# Metal holding capacity of a chelating clean: response to one change at a time

## Question

An SC-1 bath (ammonia, hydrogen peroxide, water) contains a phosphonate chelator and dissolved iron(III). Its **holding capacity** $M_T$ is the total dissolved metal concentration at which the hydroxide starts to precipitate.

Take a strong and a weak chelator. Start from the same reference bath each time. Predict the sign and size of the change in $M_T$, first by reasoning and then by calculation, when

1. the chelator dose is doubled;
2. the formation constant of the chelate is multiplied by 10;
3. the solubility product of the hydroxide is divided by 10;
4. the formation constant of $\mathrm{M(OH)_4^-}$ is multiplied by 10;
5. half of the ammonia is removed;
6. half of the peroxide is removed;
7. the bath is diluted tenfold with water;
8. a second metal competes for the chelator;
9. a strong base raises the pH to 13.

## Premises and conventions

- Equilibrium at one fixed temperature, with all activity coefficients equal to 1.
- Concentrations are in mol/L and enter the formulas as pure numbers. Write $h=[\mathrm{H^+}]$, $w=[\mathrm{OH^-}]=K_w/h$ and $\mathrm{pH}=-\log h$. Here $\log$ has base 10, and $\mathrm{p}K=-\log K$.
- The metal M has charge $z$. It stands for $\mathrm{Fe^{3+}}$, so $z=3$ in all numbers. The free ion has concentration $m$. Charges of metal and chelator species are mostly left unwritten.
- The dissolved metal consists of the free ion, mononuclear hydroxo complexes with $[\mathrm{M(OH)}_i]=\beta_i w^i m$ for $i=1,\dots,4$, and one 1:1 chelate ML.
- There is one solid, $\mathrm{M(OH)}_z$. It is present at equilibrium when $m\,w^z=K_{sp}$ and absent when $m\,w^z<K_{sp}$.
- The chelator has total concentration $L_T$. Its fully deprotonated form L takes up protons, $[\mathrm{H}_j\mathrm{L}]=\gamma_j h^j[\mathrm L]$ for $j=1,2,3$, and binds the metal, $[\mathrm{ML}]=K_f\,m\,[\mathrm L]$.
- Ammonia (total $N$, acid constant $K_N$ of $\mathrm{NH_4^+}$), peroxide (total $P$, acid constant $K_P$) and water set the pH. Metal and chelator are left out of the charge balance.

The charge balance $[\mathrm{NH_4^+}]+h=[\mathrm{HO_2^-}]+w$ then reads

$$N\frac{h}{h+K_N}+h-P\frac{K_P}{h+K_P}-\frac{K_w}{h}=0. \tag{1}$$

Its left side increases with $h$ from negative to positive values, so there is one root. The left side also increases with $N$ and decreases with $P$. Hence ammonia raises the pH and peroxide lowers it.

## The capacity

Metal outside the chelate totals $a\,m$. Chelator outside the chelate totals $\ell=b\,[\mathrm L]$. The two factors and the conditional constant are

$$a=1+\sum_i\beta_i w^i,\qquad b=1+\sum_j\gamma_j h^j,\qquad K=\frac{[\mathrm{ML}]}{m\,\ell}=\frac{K_f}{b}. \tag{2}$$

This $K$ is referred to the **free** metal ion: it contains the protonation of the chelator and none of the hydrolysis.

The chelator balance $L_T=\ell+K m\ell$ gives $\ell=L_T/(1+Km)$. The total dissolved metal is therefore

$$T(m)=a\,m+L_T\frac{Km}{1+Km}. \tag{3}$$

At fixed pH, $dT/dm=a+L_TK/(1+Km)^2>0$. Adding metal thus raises $m$ until it meets the limit $M_0=K_{sp}/w^z$. Further metal goes into the solid. The capacity is $T(M_0)$:

$$\boxed{M_T=a\,M_0+L_T\frac{KM_0}{1+KM_0}},\qquad M_0=\frac{K_{sp}}{w^z}. \tag{4}$$

Notation for its parts:

- $S=aM_0$ is the solubility without chelator.
- $x=KM_0$ is the ratio of loaded to unloaded chelator at saturation.
- $\theta=x/(1+x)$ is the loaded fraction of the chelator.
- $B=L_T\theta$ is the chelated metal, so that $M_T=S+B$.
- $f=B/M_T$ is the chelated share of the capacity.

## Tools for prediction

**Small changes.** Since $d\ln\theta=(1-\theta)\,d\ln x$,

$$d\ln M_T=(1-f)\,d\ln S+f\,\bigl[d\ln L_T+(1-\theta)\,d\ln x\bigr]. \tag{5}$$

A change that acts through $x$ is damped by the unloaded fraction $1-\theta$. A change of dose is undamped.

**The pH slope.** Define the mean number of hydroxide ions on unchelated metal and the mean number of protons on unloaded chelator:

$$\bar n=\frac{1}{a}\sum_i i\,\beta_i w^i,\qquad \bar p=\frac1b\sum_j j\,\gamma_j h^j .$$

Then $d\ln a/d\ln w=\bar n$. Because $h\propto 1/w$, also $d\ln K/d\ln w=\bar p$. With $M_0\propto w^{-z}$, equation (5) gives

$$\sigma=\frac{d\log M_T}{d\,\mathrm{pH}}=(1-f)(\bar n-z)+f(1-\theta)(\bar p-z). \tag{6}$$

**Finite changes.** Primes mark values after the change. If $x$ is multiplied by $r$, then $\theta$ is multiplied by

$$G(r)=\frac{r(1+x)}{1+rx}=\frac{r}{1-\theta+r\theta}. \tag{7}$$

The limits are $G\to r$ for $\theta\to0$ and $G\to1$ for $\theta\to1$. If in addition $S$ is multiplied by $s$ and $L_T$ by $\lambda$, the response ratio is

$$\rho=\frac{M_T'}{M_T}=(1-f)\,s+f\,\lambda\,G(r). \tag{8}$$

Here $f$ and $\theta$ are the values before the change. A prediction consists of finding $s$, $\lambda$ and $r$.

## Reference bath

The composition is $N$ = 1 mol/L, $P$ = 1 mol/L and $L_T$ = 1.0 × 10⁻⁴ mol/L. All equilibrium constants are assumed round values. The results are those of this model of iron in SC-1.

| Assumed constant | Value |
|---|---|
| $\mathrm pK_w$, $\mathrm pK_N$, $\mathrm pK_P$ | 14, 9.3, 11.7 |
| $\mathrm pK_{sp}$ | 38 |
| $\log\beta_1$ to $\log\beta_4$ | 12, 22, 29, 34 |
| $\log\gamma_1$ to $\log\gamma_3$ | 12, 21, 27 |
| $\log K_f$, strong chelator | 30 |
| $\log K_f$, weak chelator | 28 |

Equation (1) gives pH 10.499. At this pH:

- $M_0$ = 3.19 × 10⁻²⁸ mol/L and $a$ = 1.02 × 10²⁰, so $S$ = 3.25 × 10⁻⁸ mol/L.
- $\mathrm{M(OH)_4^-}$ makes up a fraction $\varphi=\beta_4w^4/a$ = 0.969 of the unchelated metal, and $\bar n$ = 3.97.
- $b$ = 33.7. HL makes up a fraction 0.941 of the unloaded chelator, and $\bar p$ = 1.00.

| Quantity | Strong | Weak |
|---|---|---|
| $x$ | 9.46 | 0.0946 |
| $\theta$ | 0.904 | 0.0864 |
| $M_T$ in mol/L | 9.05 × 10⁻⁵ | 8.67 × 10⁻⁶ |
| $1-f$ | 3.60 × 10⁻⁴ | 0.00375 |
| $\sigma$ | −0.191 | −1.82 |

At saturation the strong chelator is mostly loaded and the weak one mostly unloaded. In both baths $f$ is close to 1, so (8) gives the first estimate $\rho\approx\lambda G(r)$ for a change with $(1-f)\,s\ll\lambda G(r)$.

**Scaling with pH.** For estimates, keep the main species $\mathrm{M(OH)_4^-}$ and HL. The solid then dissolves by two routes:

$$\mathrm{M(OH)_3(s)+OH^-\rightleftharpoons M(OH)_4^-},$$

$$\mathrm{M(OH)_3(s)+HL\rightleftharpoons ML+2\,OH^-+H_2O}.$$

Hydroxide drives the first forward and the second backward: $S\propto w$ and $x\propto w^{-2}$.

**Scaling with composition.** In the reference bath $K_N/h$ = 15.8 and $h/K_P$ = 15.9. For estimates, take $K_P\ll h\ll K_N$ and keep the ammonium and hydroperoxide terms of (1). Then $Nh/K_N\approx PK_P/h$, and

$$h^2\approx K_NK_P\frac PN,\qquad x\propto\frac PN,\qquad S\propto\sqrt{\frac NP}. \tag{9}$$

This estimate puts the reference bath at pH 10.500. The calculated values below use the full equations (1) and (4).

## Change 1: chelator dose doubled

**Reasoning.** The dose enters neither $M_0$ nor $K$, so $s=r=1$ and $\lambda=2$. The loaded fraction stays the same and $B$ doubles. Expect a rise by a factor just under 2 for both chelators.

**Calculation.** Equation (8) gives $\rho=1+f$, which is 1.9996 (strong) and 1.9962 (weak).

The absolute gains differ, because $\partial M_T/\partial L_T=\theta$. Each added mole of the strong chelator holds 0.904 mol of metal. Each added mole of the weak one holds 0.0864 mol.

## Change 2: chelate ten times more stable

**Reasoning.** Now $r=10$ and $s=\lambda=1$, so the capacity rises. A 1:1 chelator holds at most one metal ion per molecule, and accordingly $G(r)$ approaches $1/\theta$ as $r\to\infty$. This ceiling is 1.11 for the strong chelator and 11.6 for the weak one. Expect a small gain for the first and a gain of several times for the second: $\rho\approx G(10)$.

**Calculation.** $\rho=1-f+fG(10)$, which is 1.094 (strong) and 5.608 (weak).

Compare change 1. The strong chelator gains more from a doubled dose than from a tenfold constant. For the weak chelator the order is reversed.

## Change 3: solid ten times less soluble

**Reasoning.** The limit $M_0$ falls tenfold, and it enters both terms of (4): $s=r=1/10$. The solid now competes better for the metal, so the capacity falls. The weak chelator has $B\approx L_TKM_0$ and should lose nearly the full factor of 10. The strong chelator drops from $x$ near 10 to $x$ near 1 and should lose about half. The estimate is $\rho\approx G(1/10)$.

**Calculation.** $\rho=(1-f)/10+fG(1/10)$, which is 0.537 (strong) and 0.108 (weak).

The chelated metal depends on $K_f$ and $K_{sp}$ through their product. Changes 2 and 3 applied together therefore leave $B$ unchanged.

## Change 4: stronger hydrolysis

**Reasoning.** The constant $\beta_4$ enters $a$ and is absent from $M_0$ and $K$. At saturation the solid fixes the free ion, and the free ion fixes the loading of the chelator. Thus $r=\lambda=1$, and the extra hydroxo complex adds to the dissolved metal. The capacity **rises**. With $s\approx10$, expect the small gain $\rho\approx1+9(1-f)$.

The same follows with a constant referred to all unchelated metal, $K^*=K/a$. Stronger hydrolysis lowers $K^*$ and raises $S$ by the same factor. The loading depends on $x=K^*S=KM_0$, in which $a$ cancels.

**Calculation.** The hydrolysis factor is multiplied by $s=1+9\varphi$ = 9.72. Both baths gain the same amount, $9\varphi S$ = 2.84 × 10⁻⁷ mol/L. The ratio $\rho=1+9\varphi(1-f)$ is 1.003 (strong) and 1.033 (weak).

## Change 5: half of the ammonia removed

**Reasoning.** Less base means a lower pH, by about $\tfrac12\log2$ = 0.151 according to (9). Two effects oppose each other in $x$. Protonation of the chelator lowers $K$ in proportion to $w$, while $M_0$ rises as $w^{-3}$. The second effect is the larger, and $r\approx2$. The capacity **rises** although the conditional constant falls: $\rho\approx G(2)$.

**Calculation.** Equation (1) gives pH 10.339. The constant $K$ is multiplied by 0.689 and $M_0$ by 3.02, so $r$ = 2.08. Equation (4) gives $\rho$ = 1.052 (strong) and 1.900 (weak).

The signs agree with the negative slopes $\sigma$ of the reference bath. The difference in size comes from the damping factor $1-\theta$ in (6).

## Change 6: half of the peroxide removed

**Reasoning.** In this model peroxide acts on the capacity as a weak acid. Removing half of it raises the pH by about 0.151. By (9), $r\approx1/2$ and $s\approx\sqrt2$. The gain in $S$ carries the small weight $1-f$, so the loss in $B$ decides the sign. The capacity **falls**: $\rho\approx G(1/2)$.

**Calculation.** Equation (1) gives pH 10.658, with $r$ = 0.479 and $s$ = 1.43. Equation (4) gives $\rho$ = 0.906 (strong) and 0.505 (weak).

Loss of ammonia and loss of peroxide thus move the capacity in opposite directions.

## Change 7: tenfold dilution

**Reasoning.** The totals $N$, $P$ and $L_T$ are all divided by 10. The ratio $P/N$ is unchanged, so (9) predicts an unchanged pH and $r\approx s\approx1$. The chelated part follows the dose, $\lambda=1/10$, while $S$ stays the same. Expect a fall by a little less than a factor of 10: $\rho\approx1-f+f/10$.

The sign of the remaining pH shift follows from (1). Dividing $N$ and $P$ by 10 is equivalent to multiplying the term $h-w$ by 10. That term is negative in an alkaline bath, so the root moves to larger $h$. This raises $x$ and puts $\rho$ above the estimate.

**Calculation.** The pH is 10.488 and $r$ = 1.05. Equation (4) gives $\rho$ = 0.1008 (strong) and 0.1079 (weak).

Both ratios exceed 1/10, whereas the dissolved metal is diluted to 1/10. A bath loaded to capacity is therefore undersaturated after this dilution.

## Change 8: a competing metal

Add a second metal C at a total concentration $C_T$ = 5.0 × 10⁻⁵ mol/L, half the chelator dose. It forms a 1:1 chelate with conditional constant $K_C=[\mathrm{CL}]/([\mathrm C]\,\ell)$, assumed to be $\log K_C$ = 6. By assumption C forms no other species and leaves the pH unchanged.

**Reasoning.** The quantities $S$ and $x$ are unchanged. The chelator available to M is $L_T-[\mathrm{CL}]$, so $B=\theta\,(L_T-[\mathrm{CL}])$ and the capacity falls. Since $[\mathrm{CL}]<C_T$, the estimate $\rho\approx1-C_T/L_T=1/2$ is a lower bound. The strong chelator leaves less unloaded chelator for C to bind, so its ratio should lie further above the bound.

**Calculation.** At saturation with M the chelator balance is

$$L_T=(1+x)\,\ell+C_T\frac{K_C\ell}{1+K_C\ell}. \tag{10}$$

Multiplying by $1+K_C\ell$ gives a quadratic in $\ell$. Its positive root is

$$\ell=\frac{-q+\sqrt{q^2+4(1+x)K_CL_T}}{2(1+x)K_C},\qquad q=1+x+K_C(C_T-L_T).$$

The new capacity is $M_T'=S+x\ell$.

- Strong chelator: $\ell$ = 5.51 × 10⁻⁶ mol/L, a fraction 0.847 of C is bound, and $\rho$ = 0.577.
- Weak chelator: $\ell$ = 4.66 × 10⁻⁵ mol/L, a fraction 0.979 of C is bound, and $\rho$ = 0.512.

## Change 9: pH raised by a strong base

The pH is now imposed, and its value replaces equation (1).

**Reasoning.** As the pH rises, $B$ falls and $S$ grows. The weight in (6) shifts from the negative second term to the positive first term, so the slope changes sign. For an estimate take $\theta\ll1$, $a\approx\beta_4w^4$ and $b\approx\gamma_1K_w/w$:

$$M_T\approx K_{sp}\left(\beta_4\,w+\frac{L_TK_f}{\gamma_1K_w\,w^2}\right). \tag{11}$$

This has a minimum where the first term is twice the second, at

$$w_{\min}^3=\frac{2L_TK_f}{\beta_4\gamma_1K_w}.$$

The estimated position is independent of $K_{sp}$. It is pH 12.10 for the strong chelator and pH 11.43 for the weak one.

The imposed pH lies above both minima. Keeping the first term of (11), both baths should approach the same capacity, $K_{sp}\beta_4w$ = 1.00 × 10⁻⁵ mol/L. This is below the reference capacity of the strong bath and above that of the weak bath. Expect **opposite signs** for the two chelators.

**Calculation.** Setting $\sigma=0$ in (6) locates the minima of the full expression (4).

| Quantity | Strong | Weak |
|---|---|---|
| pH of the minimum | 12.03 | 11.41 |
| $M_T$ at the minimum, in mol/L | 1.49 × 10⁻⁶ | 3.78 × 10⁻⁷ |
| $M_T$ at pH 13, in mol/L | 1.00 × 10⁻⁵ | 1.00 × 10⁻⁵ |
| $f$ at pH 13 | 9.09 × 10⁻⁵ | 9.09 × 10⁻⁷ |
| $\rho$ | 0.111 | 1.153 |

At the final pH nearly all dissolved metal is unchelated. For the weak chelator the slope at the reference pH is negative, yet the finite change is positive, because at the final pH $S$ alone exceeds the reference capacity of that bath.

How can the same rise in pH lower one capacity and raise the other? The plot shows $M_T$ from (4) against the imposed pH for both chelators at $L_T$ = 1.0 × 10⁻⁴ mol/L, together with the solubility $S$ without chelator. Both capacities fall from near $L_T$, pass through a minimum and join the rising curve of $S$, which at pH 13 lies far below the reference capacity of the strong bath and just above that of the weak one.

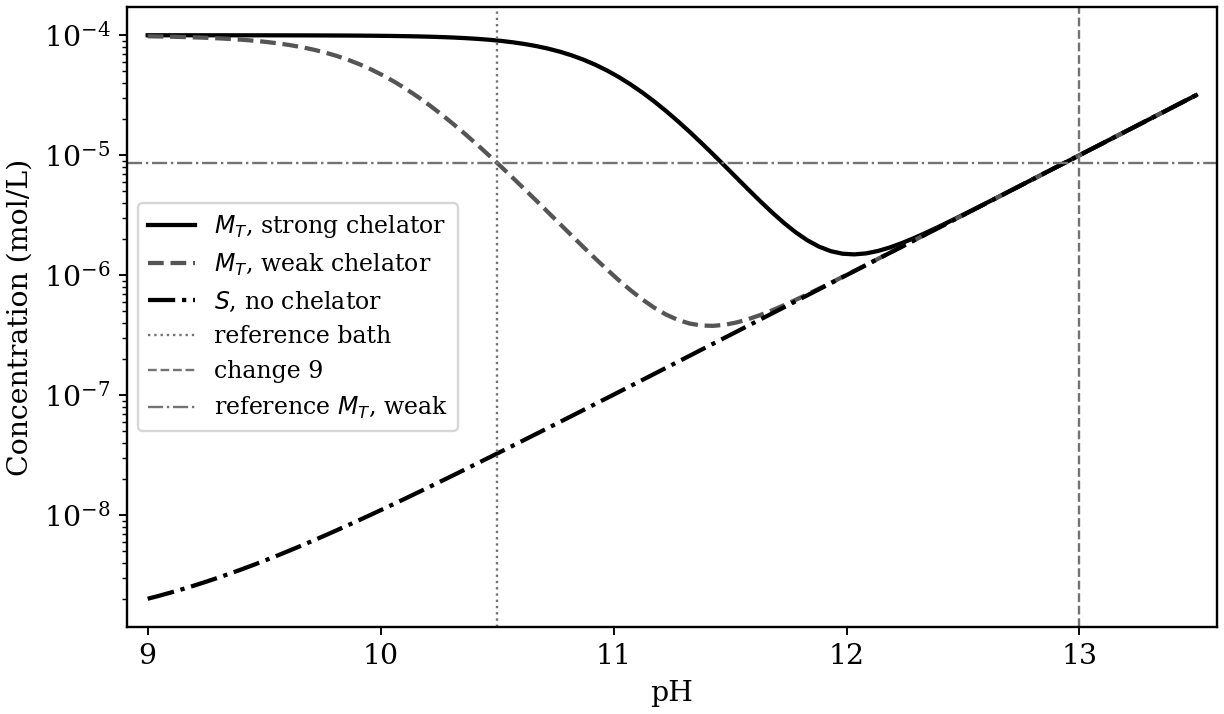

## Predictions against calculation

Entries are the ratios $\rho=M_T'/M_T$.

| Change | Estimate | Strong, estimated | Strong, calculated | Weak, estimated | Weak, calculated |
|---|---|---|---|---|---|
| 1. Dose doubled | $2$ | 2 | 2.000 | 2 | 1.996 |
| 2. $K_f$ times 10 | $G(10)$ | 1.094 | 1.094 | 5.625 | 5.608 |
| 3. $K_{sp}$ divided by 10 | $G(1/10)$ | 0.537 | 0.537 | 0.108 | 0.108 |
| 4. $\beta_4$ times 10 | $1+9(1-f)$ | 1.003 | 1.003 | 1.034 | 1.033 |
| 5. Ammonia halved | $G(2)$ | 1.050 | 1.052 | 1.841 | 1.900 |
| 6. Peroxide halved | $G(1/2)$ | 0.913 | 0.906 | 0.523 | 0.505 |
| 7. Tenfold dilution | $1-f+f/10$ | 0.100 | 0.101 | 0.103 | 0.108 |
| 8. Competing metal | $1-C_T/L_T$ | 0.500 | 0.577 | 0.500 | 0.512 |
| 9. Strong base | $K_{sp}\beta_4w/M_T$ | 0.111 | 0.111 | 1.153 | 1.153 |

- Changes 2, 3, 5 and 6 act mainly through $x$. Each moves the capacity by a larger factor for the weak chelator than for the strong one.
- Changes 1, 7 and 8 act mainly through the amount of available chelator.
- Change 4 acts through $S$ and carries the weight $1-f$.
- Change 9 moves the bath from a capacity set by $B$ to a capacity set by $S$.

## Follow-up: margin of a loaded bath

The reference bath with the weak chelator carries a metal load $T$ = 5.0 × 10⁻⁶ mol/L. How far can the peroxide concentration fall before precipitation starts?

**Reasoning.** Dropping $S$, precipitation starts when $\theta=T/L_T$, that is, at $x=T/(L_T-T)$. By (9), $x$ is proportional to $P$. The peroxide can therefore fall to about

$$P_{\mathrm{lim}}\approx\frac{P}{x}\,\frac{T}{L_T-T},$$

with $P$ and $x$ taken from the reference bath. This gives 0.556 mol/L.

**Calculation.** Setting $M_T=T$ in (4) gives pH 10.627. Solving (1) for the peroxide at this pH gives

$$P_{\mathrm{lim}}=\left(N\frac{h}{h+K_N}+h-w\right)\frac{h+K_P}{K_P},$$

which is 0.570 mol/L.

Change 6 goes past this limit. It lowers the capacity of the weak bath to 4.38 × 10⁻⁶ mol/L, and 6.2 × 10⁻⁷ mol/L of metal precipitates. The strong bath keeps a capacity of 8.20 × 10⁻⁵ mol/L after the same change and holds the whole load in solution.